\section*{Ionisation fraction across the doping-driven transition}

\paragraph{Statement.}
Let a $p$-type semiconductor contain acceptors of total concentration $N$, of which $N^-$ are ionised. In the Altermatt parametrisation the ionised fraction $x=N^-/N$ is
\begin{equation}
x=1-\frac{b\,p}{p+g\,p_1},\qquad p_1=N_v\,e^{-E_A/kT},
\label{eq:model}
\end{equation}
with concentration-dependent acceptor level and bound-state fraction
\begin{equation}
E_A=\frac{E_0}{1+(N/N_{\rm ref})^{c}},\qquad
b=\frac{1}{1+(N/N_b)^{d}} .
\label{eq:param}
\end{equation}
Neutrality, $p=N^-$, turns this into a quadratic equation for the hole concentration,
\begin{equation}
p^2+p\,[\,g p_1-(1-b)N\,]-g p_1N=0 ,
\label{eq:quadratic}
\end{equation}
which has one positive root. With the abbreviation $\kappa=g p_1/N$ the root gives
\begin{equation}
x=\frac{1-\kappa-b+S}{2},\qquad S=\sqrt{(\kappa-1+b)^2+4\kappa} .
\label{eq:x}
\end{equation}
The fraction has the following properties for $c>0$ and $d>1$.

\begin{enumerate}
\item Ionisation becomes complete at both ends: $x\to1$ for $N\to0$ and for $N\to\infty$. At every finite $N>0$ it is incomplete, $0<x<1$.
\item Every stationary point of $x(N)$ lies below a bound set by the loss of bound states,
\begin{equation}
N<N_b\,(d-1)^{-1/d}.
\label{eq:bound}
\end{equation}
\item If $N_b(d-1)^{-1/d}\le N_{\rm ref}$, there is exactly one stationary point, and it is the minimum of $x$.
\end{enumerate}

When $N_{\rm ref}=N_b$, the common value is written $n_c$ and called the crossover density of the model. For $d\ge2$ the minimum then lies below $n_c$.

\paragraph{Premises and conventions.}
The temperature $T$ is uniform, and the crystal is in thermal equilibrium. Energies $E_A$ and $E_0$ are positive and measured upward from the valence-band edge $E_v$. Donors are absent, and electrons are omitted from the neutrality condition. The hole concentration follows Boltzmann statistics,
\begin{equation}
p=N_v\,e^{-(E_F-E_v)/kT},
\label{eq:boltzmann}
\end{equation}
where $N_v$ is the effective density of states and $E_F$ the Fermi level. A fraction $b$ of the acceptors possesses a bound state at $E_v+E_A$. The remaining fraction $1-b$ has none, and each of these acceptors is ionised. A bound state has one ionised configuration and four degenerate neutral configurations, so $g=1/4$. The limits $N\to0$ and $N\to\infty$ are limits of the equations that follow from these premises.

\subsection*{Proof}

\paragraph{Step 1: occupation of the bound states.}
An ionised acceptor holds one electron more than a neutral one, at energy $E_v+E_A$. Relative to the neutral configurations, which carry the total weight 4, the ionised configuration has the grand-canonical weight $e^{(E_F-E_v-E_A)/kT}$. The probability that an existing bound state is neutral is therefore
\begin{equation}
f=\frac{4}{4+e^{(E_F-E_v-E_A)/kT}} .
\end{equation}
From (\ref{eq:boltzmann}) and the definition of $p_1$, the exponential equals $p_1/p$. Hence
\begin{equation}
f=\frac{p}{p+p_1/4}=\frac{p}{p+g p_1}.
\label{eq:f}
\end{equation}
Neutral acceptors are those that have a bound state and hold a hole in it. Their share is $bf$, so $x=1-bf$, which is (\ref{eq:model}).

\paragraph{Step 2: neutrality.}
Setting $p=xN$ in (\ref{eq:model}) gives
\begin{equation}
p=N-\frac{bNp}{p+g p_1}.
\end{equation}
Multiplication by $p+g p_1$ and collection of powers of $p$ yields (\ref{eq:quadratic}). Division by $N^2$ gives
\begin{equation}
\Phi(x)=x^2+(\kappa-1+b)x-\kappa=0 ,
\label{eq:phi}
\end{equation}
or, in a form used repeatedly below,
\begin{equation}
(1-x)(x+\kappa)=b\,x .
\label{eq:factored}
\end{equation}
The product of the two roots of (\ref{eq:phi}) is $-\kappa<0$, so one root is positive and one negative. A concentration cannot be negative, which selects (\ref{eq:x}). Since $\Phi(0)=-\kappa<0$ and $\Phi(1)=b>0$, the positive root satisfies $0<x<1$.

\paragraph{Step 3: the two ends.}
For $N\to0$ the level tends to $E_0$ and $p_1$ to the positive value $N_ve^{-E_0/kT}$. Thus $\kappa\to\infty$ and $b\to1$. Equation (\ref{eq:factored}) gives
\begin{equation}
1-x=\frac{b\,x}{x+\kappa}\le\frac1\kappa\to0 .
\end{equation}
With $x\to1$ inserted on the right, the leading deviation is
\begin{equation}
1-x\simeq\frac1\kappa\simeq\frac{N}{gN_v}\,e^{E_0/kT}\qquad(N\to0).
\end{equation}
Dilute acceptors are ionised because each hole has many band states available per acceptor.

For $N\to\infty$ the relation $1-x=bf$ and $f\le1$ give $1-x\le b\to0$. This bound uses no particular form of $f$, so it does not depend on Boltzmann statistics. Within the stated model $p_1\to N_v$ and hence $\kappa\to0$, and the leading deviation becomes
\begin{equation}
1-x\simeq b\simeq\left(\frac{N_b}{N}\right)^{d}\qquad(N\to\infty).
\end{equation}
Concentrated acceptors are ionised because their bound states have disappeared. This proves the first property.

\paragraph{Step 4: logarithmic derivatives.}
Let a prime denote $d/d\ln N$, and let $w=E_A/E_0$. Differentiation of (\ref{eq:param}) gives
\begin{equation}
b'=-d\,b(1-b),\qquad w'=-c\,w(1-w).
\end{equation}
The logarithmic derivative of $p_1$ is denoted by $s$:
\begin{equation}
s=\frac{p_1'}{p_1}=-\frac{E_0w'}{kT}=\frac{cE_0}{kT}\,w(1-w)>0 .
\label{eq:s}
\end{equation}
Since $\kappa=gp_1/N$, it follows that $\kappa'=-(1-s)\kappa$.

The derivative of $\Phi$ with respect to $x$ is $2x+\kappa-1+b$, which equals $S$ at the positive root. Implicit differentiation of (\ref{eq:phi}) therefore gives
\begin{equation}
x'=\frac{(1-x)\kappa'-x\,b'}{S}
=\frac{-(1-x)(1-s)\kappa+d(1-b)\,b\,x}{S}.
\end{equation}
Replacing $bx$ by means of (\ref{eq:factored}) makes $1-x$ a common factor:
\begin{equation}
x'=\frac{(1-x)(x+\kappa)}{S}\,H,\qquad
H=d(1-b)-(1-s)\,r ,
\label{eq:slope}
\end{equation}
where
\begin{equation}
r=\frac{\kappa}{x+\kappa}=1-f
\end{equation}
is the probability that an existing bound state is ionised. The prefactor of $H$ is positive, so $x$ rises where $H>0$ and falls where $H<0$. The stationary points are the solutions of
\begin{equation}
d(1-b)=(1-s)(1-f).
\label{eq:stationary}
\end{equation}
The left side measures the loss of bound states. The right side measures the growth of their occupation with doping, reduced by the lowering of the level.

\paragraph{Step 5: existence and upper bound.}
For $N\to0$ one has $b\to1$, $s\to0$ and $r\to1$, so $H\to-1$. For $N\to\infty$ one has $b\to0$, $s\to0$ and $r\to0$, so $H\to d$. By continuity $H$ vanishes at some finite $N$.

At any such point, $s>0$ and $0<r<1$ imply $(1-s)r<1$, and (\ref{eq:stationary}) requires $d(1-b)<1$. With $y=(N/N_b)^d$ and $1-b=y/(1+y)$ this reads
\begin{equation}
\frac{y}{1+y}<\frac1d\quad\Longrightarrow\quad y<\frac1{d-1},
\end{equation}
which is (\ref{eq:bound}).

\paragraph{Step 6: uniqueness.}
At a stationary point $x'=0$, so the change of $r$ comes from $\kappa$ alone:
\begin{equation}
r'=r(1-r)\frac{\kappa'}{\kappa}=-(1-s)\,r(1-r).
\end{equation}
From (\ref{eq:s}), $s'=c\,s\,(2w-1)$. Differentiating $H$ and using (\ref{eq:stationary}) to replace one factor $d(1-b)$ gives
\begin{equation}
H'=r\left[\,d\,b(1-s)+(1-s)^2(1-r)+c\,s(2w-1)\right].
\label{eq:curvature}
\end{equation}
The left side of (\ref{eq:stationary}) is positive, so $1-s>0$ at a stationary point. The first two terms in the bracket are then positive. The third is non-negative if $w\ge1/2$, that is, if $N\le N_{\rm ref}$.

Under the condition $N_b(d-1)^{-1/d}\le N_{\rm ref}$, the bound (\ref{eq:bound}) places every stationary point below $N_{\rm ref}$. Hence $H$ crosses zero upward at each of its zeros. A continuous function cannot have two successive upward crossings without a zero between them that is not an upward crossing. There is thus exactly one zero. The fraction $x$ falls below it and rises above it, so the zero marks the minimum. For $N_{\rm ref}=N_b=n_c$ and $d\ge2$, one has $(d-1)^{-1/d}\le1$. The condition is fulfilled, and the minimum lies below $n_c$. This completes the proof.

\subsection*{Illustration: an aluminium-doped back-surface field in silicon}

The back-surface field considered here is formed by a heavily doped $p$-type layer at the rear of the more weakly doped $p$-type base of a solar cell. Consider a model Si:Al layer with $N=$ 3 × 10¹⁸ cm$^{-3}$ at 300 K, next to a base with hole concentration $p_0=$ 10¹⁶ cm$^{-3}$. The model parameters are assumed: $N_v=$ 2.5 × 10¹⁹ cm$^{-3}$, $E_0=$ 70 meV, $N_{\rm ref}=N_b=n_c=$ 6 × 10¹⁸ cm$^{-3}$, $c=$ 1.5 and $d=$ 2.5. Equations (\ref{eq:param}) and (\ref{eq:x}) give the following values.

\begin{center}
\begin{tabular}{ccccc}
$N$ (cm$^{-3}$) & $E_A$ (meV) & $b$ & $x$ & $p$ (cm$^{-3}$)\\
\hline
10¹⁶ & 70.0 & 1.00 & 0.977 & 9.77 × 10¹⁵\\
10¹⁷ & 69.8 & 1.00 & 0.834 & 8.34 × 10¹⁶\\
10¹⁸ & 65.5 & 0.989 & 0.502 & 5.02 × 10¹⁷\\
3 × 10¹⁸ & 51.7 & 0.850 & 0.469 & 1.41 × 10¹⁸\\
10¹⁹ & 22.2 & 0.218 & 0.834 & 8.34 × 10¹⁸
\end{tabular}
\end{center}

The condition for uniqueness holds. Solving $H=0$ places the minimum at $N=$ 2.12 × 10¹⁸ cm$^{-3}$, between a quarter and a half of $n_c$ and below the bound 5.10 × 10¹⁸ cm$^{-3}$ from (\ref{eq:bound}). There $x=$ 0.451, so fewer than half of the acceptors are ionised.

The ionised fraction $x$ is plotted against $N$, together with the part $1-b$ contributed by acceptors without a bound state, for $T=$ 300 K, $N_v=$ 2.5 × 10¹⁹ cm$^{-3}$, $E_0=$ 70 meV, $n_c=$ 6 × 10¹⁸ cm$^{-3}$, $c=$ 1.5 and $d=$ 2.5. From its minimum, which lies below the bound (\ref{eq:bound}), $x$ rises towards 1 on both sides. On the concentrated side it approaches $1-b$ from above, so the loss of bound states accounts for nearly all of the ionisation there.

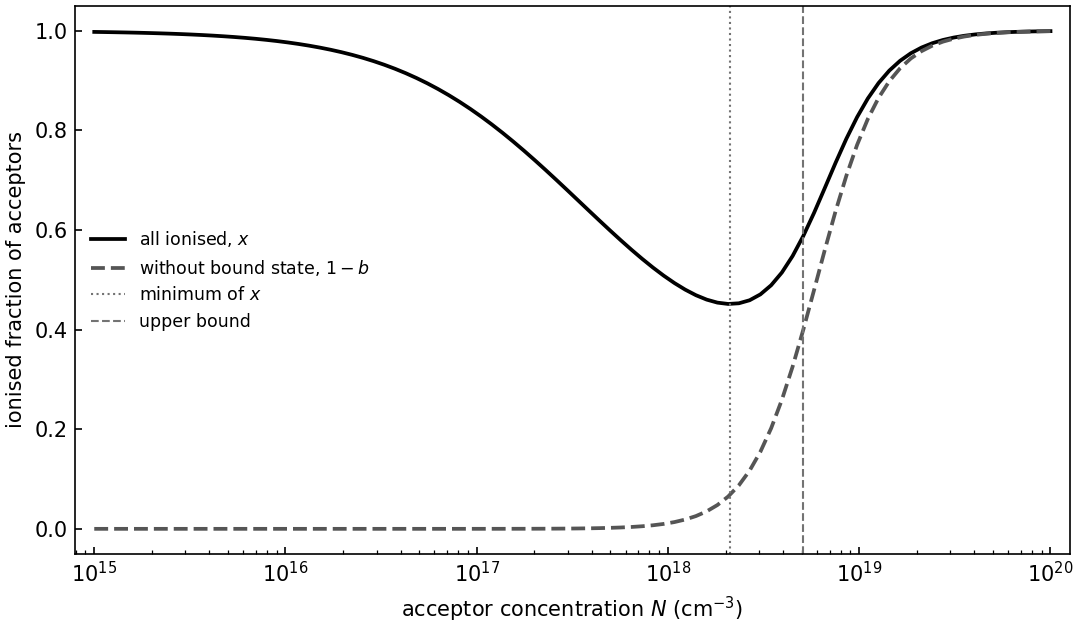

The omission of electrons can be checked with the law of mass action for Boltzmann statistics,
\begin{equation}
\frac{n}{p}=\frac{N_cN_v}{p^2}\,e^{-E_g/kT},
\end{equation}
where $n$ is the electron concentration and $N_c$ the conduction-band density of states. With the compiled silicon gap $E_g=$ 1.12 eV (Wing 2021) and an assumed $N_c=$ 3 × 10¹⁹ cm$^{-3}$, the first table row has $n/p=$ 1.20 × 10⁻¹². The ratio is smaller in the other rows, whose hole concentrations are larger.

Let the layer and the base have the same gap and the same $N_v$. In equilibrium $E_F$ is constant, and (\ref{eq:boltzmann}) fixes $E_v-E_F=kT\ln(p/N_v)$ in the neutral part of each region. The band edges in the layer therefore lie higher than in the base by
\begin{equation}
\Delta=kT\ln\frac{p}{p_0}=kT\ln\frac{N}{p_0}-kT\ln\frac1x .
\end{equation}
This step is the barrier that electrons of the base meet at the layer. For the chosen layer $\Delta=$ 128 meV, whereas complete ionisation would give 147 meV. Incomplete ionisation lowers the barrier by 19.6 meV. Because $\ln(1/x)$ decreases with $x$, the largest reduction at any doping occurs at the minimum of $x$ and amounts to 20.6 meV in this model.